ELECTRONIC STOPPING: NORMALISATION OF THE OEN-ROBINSON LOCAL LOSS
Solution key

Problem. An ion loses the energy T(b) = A exp(−c b/a) to electrons in a collision with impact parameter b. Here a is the screening length and c a positive number. Find A such that T reproduces the electronic stopping cross section Se. Study the limits of the result and evaluate it for 30 keV P in a model target with the nuclear charge and atomic mass of germanium.

Conventions. E is the laboratory energy, Se has the dimension energy × area, and all impact points on a plane normal to the path are equally likely. The decay length is λ = a/c. In parts (a) to (d) the argument of the loss is b itself; part (e) replaces it by the distance of closest approach.

(a) Dimensional analysis and normalisation [4 marks]

T contains a and c through λ alone. From A, Se and λ one dimensionless group can be formed, Aλ²/Se. Hence A = C Se/λ² with a pure number C. The stopping cross section is the loss integrated over the plane:

Se = ∫₀^∞ T(b) 2πb db = 2πA ∫₀^∞ b exp(−b/λ) db = 2πAλ².

So C = 1/(2π), and

A = c² Se/(2πa²).

For c = 0.3 this is A = 0.045 Se/(πa²). At fixed Se, doubling c raises A by a factor of 4, and doubling a lowers it by the same factor.

(b) Small and large impact parameters [3 marks]

Put x = b/λ. Near the nucleus T = A(1 − x + …). The fraction of Se collected inside b is

f(x) = ∫₀^x t exp(−t) dt = 1 − (1 + x) exp(−x).

Small x: f = (x²/2)(1 − 2x/3 + …), the area law with its first correction.
Large x: 1 − f = x exp(−x)(1 + 1/x), an exponentially small tail.

Half of Se is collected at x = 1.68, which marks the crossover between the core and the tail.

(c) Finite collision disc [5 marks]

Let a calculation admit one collision per flight length N^(−1/3), where N is the atomic density. The impact points then fill a disc of radius bₘ with πbₘ² = N^(−2/3). With xₘ = bₘ/λ, the prefactor from (a) yields f(xₘ)Se instead of Se. The prefactor that restores Se on the disc is

Aₘ = Se/[2πλ² f(xₘ)].

Small xₘ: Aₘ = [Se/(πbₘ²)](1 + 2xₘ/3 + …). The loss is nearly uniform over the disc, and c and a drop out of the leading term.
Large xₘ: Aₘ = [Se/(2πλ²)][1 + (1 + xₘ) exp(−xₘ) + …]. The disc radius drops out of the leading term.

The two leading terms are equal at xₘ = √2, that is, at the density N = (2πλ²)^(−3/2).

The full prefactor lies above both leading terms and exceeds them by a factor of 2.42 where they cross. The figure shows Aₘ in units of the whole-plane value A = Se/(2πλ²) against xₘ, with Se and λ held fixed.

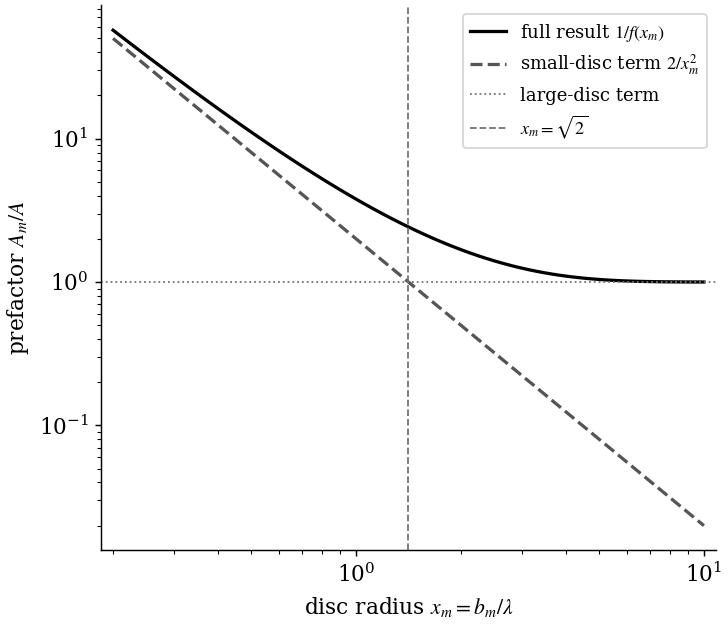

The sensitivity to c at fixed Se, a and bₘ follows from f′(x) = x exp(−x):

n = d ln Aₘ/d ln c = 2 − xₘ² exp(−xₘ)/f(xₘ).

It starts as n = 2xₘ/3 for small xₘ and tends to 2 for large xₘ.

(d) Scaling with energy [4 marks]

Take the Lindhard-Scharff law for Se, with Z₁ and Z₂ the nuclear charge numbers of ion and target:

Se = 8π [e²/(4πε₀)] a₀ Z₁^(7/6) Z₂ (Z₁^(2/3) + Z₂^(2/3))^(−3/2) v/v₀.

Here v is the ion speed, a₀ the Bohr radius and v₀ = e²/(4πε₀ħ). The condition is v < Z₁^(2/3) v₀. Since v = √(2E/M₁), with M₁ the ion mass, Se ∝ √E. With c and a held fixed, A ∝ √E as well, while λ and f(xₘ) do not depend on E.

The relative head-on loss is A/E = √(E*/E), where E* = A²/E is independent of E. Below E* the formula for T(0) would take more energy than the ion has, so E > E* is a condition on the model.

(e) Closest approach as the argument [8 marks]

Now let the loss be A exp(−c r/a), with r the distance of closest approach and A still taken from (a). The orbit is computed elastically in the assumed repulsive potential

V(r) = [Z₁Z₂e²/(4πε₀r)] exp(−r/a).

With M₂ the target mass, the centre-of-mass energy is E_c = E M₂/(M₁ + M₂). Define s = r/a, β = b/a and δ = Z₁Z₂e²/(4πε₀ a E_c). The turning-point condition 1 − V/E_c − b²/r² = 0 becomes

β² = s² − δ s exp(−s).

A head-on collision has β = 0 and s = s₀, with s₀ exp(s₀) = δ. Thus s₀ = W(δ), the Lambert function. For s ≥ s₀ one has δ exp(−s) ≤ s, so

dβ²/ds = 2s − δ(1 − s) exp(−s) > 0,

and s may replace β as the integration variable. The recovered fraction of Se is

g = (c²/2) ∫ exp(−cs) (dβ²/ds) ds, from s₀ to ∞.

Integration by parts gives

g = (c³/2) ∫ [s² − δ s exp(−s)] exp(−cs) ds, from s₀ to ∞.

Performing the integral and using δ exp(−s₀) = s₀ gives

g = exp(−cs₀) { 1 + s₀[c − c³/(2(1 + c)²)] + c²s₀²/[2(1 + c)] }.

Small δ (high energy): extend the lower limit of the second integral to zero. The added integrand is negative on 0 < s < s₀, so

g ≥ 1 − c³δ/[2(1 + c)²].

The right side contains the leading correction; the next term of g is + c³δ³/12. Since δ ∝ 1/E, the deficit 1 − g falls as 1/E.

Large δ (low energy) at fixed c: the quadratic term leads,

g = {c²s₀²/[2(1 + c)]} exp(−cs₀) {1 + [2(1 + c)/c − c/(1 + c)]/s₀ + …}.

Because exp(−s₀) = s₀/δ, the leading term equals c² s₀^(2+c) δ^(−c)/[2(1 + c)]. It varies as E^c times a power of the slowly growing s₀.

Small c at fixed δ: g = 1 − c³(s₀³/6 + s₀²/2 + s₀/2) + …. The terms of first and second order in c cancel.

Large c at fixed δ: g = exp(−cs₀)[c s₀(1 + s₀)/2 + 1 + s₀ − s₀²/2 + …]. The head-on distance now cuts off the loss.

Two crossovers follow. At δ = 1 the bare Coulomb energy at distance a equals E_c. At cs₀ = 1 the head-on distance equals λ; this happens at δ = exp(1/c)/c.

(f) Numbers for the setting [6 marks]

Inputs: Z₁ = 15, Z₂ = 32, M₁ = 30.97 amu, M₂ = 72.63 amu, c = 0.3, and an assumed atomic density N = 4.5 × 10²² cm⁻³. The screening length is the Lindhard form

a = (9π²/128)^(1/3) a₀ (Z₁^(2/3) + Z₂^(2/3))^(−1/2).

The results belong to this model target.

Basic scales:
a = 0.117 Å and λ = 0.388 Å
v/v₀ = 0.198, below the limit Z₁^(2/3) = 6.08
Se = 4.39 × 10⁻¹⁴ eV cm²
A = 463 eV
E* = 7.15 eV, below the ion energy

Collision disc, with b as the argument:
bₘ = 1.59 Å and xₘ = 4.08
f(xₘ) = 0.914
Aₘ = 507 eV
n = 1.69

The value of xₘ exceeds √2, so the target lies on the large-disc side of the crossover. The crossover density is 1.08 × 10²⁴ cm⁻³.

Closest approach, on the whole plane:
δ = 2.82 and s₀ = 1.02
g = 0.982, with the lower bound 0.977

The crossover δ = 1 lies at E = 84.6 keV and cs₀ = 1 at E = 0.905 keV. The setting lies between them. At the second crossover g = 0.867. The quadratic term in the braces of g overtakes the linear term at s₀ = 8.44.

Scaling with energy at fixed c and a:

E (keV) | A (eV) | δ | g
3.0 | 146 | 28.2 | 0.922
30.0 | 463 | 2.82 | 0.982
300.0 | 1460 | 0.282 | 0.998

At 30 keV the finite disc removes 8.57 % of Se when b is the argument, and the closest approach removes 1.77 % on the whole plane. The disc is the larger of the two effects.

(g) Both effects together [3 marks]

When the loss uses r and the impact points fill the disc, the upper limit sₘ solves

sₘ² − δ sₘ exp(−sₘ) = (bₘ/a)².

The recovered fraction is

h = (c²/2) ∫ [2s − δ(1 − s) exp(−s)] exp(−cs) ds, from s₀ to sₘ.

For the setting h = 0.897. The prefactor that restores Se is A/h = 517 eV.

Final answer. On the whole plane with b as the argument, A = c²Se/(2πa²). On a disc with b as the argument, divide this A by f(xₘ). On the whole plane with r as the argument, divide it by g. On a disc with r as the argument, divide it by h.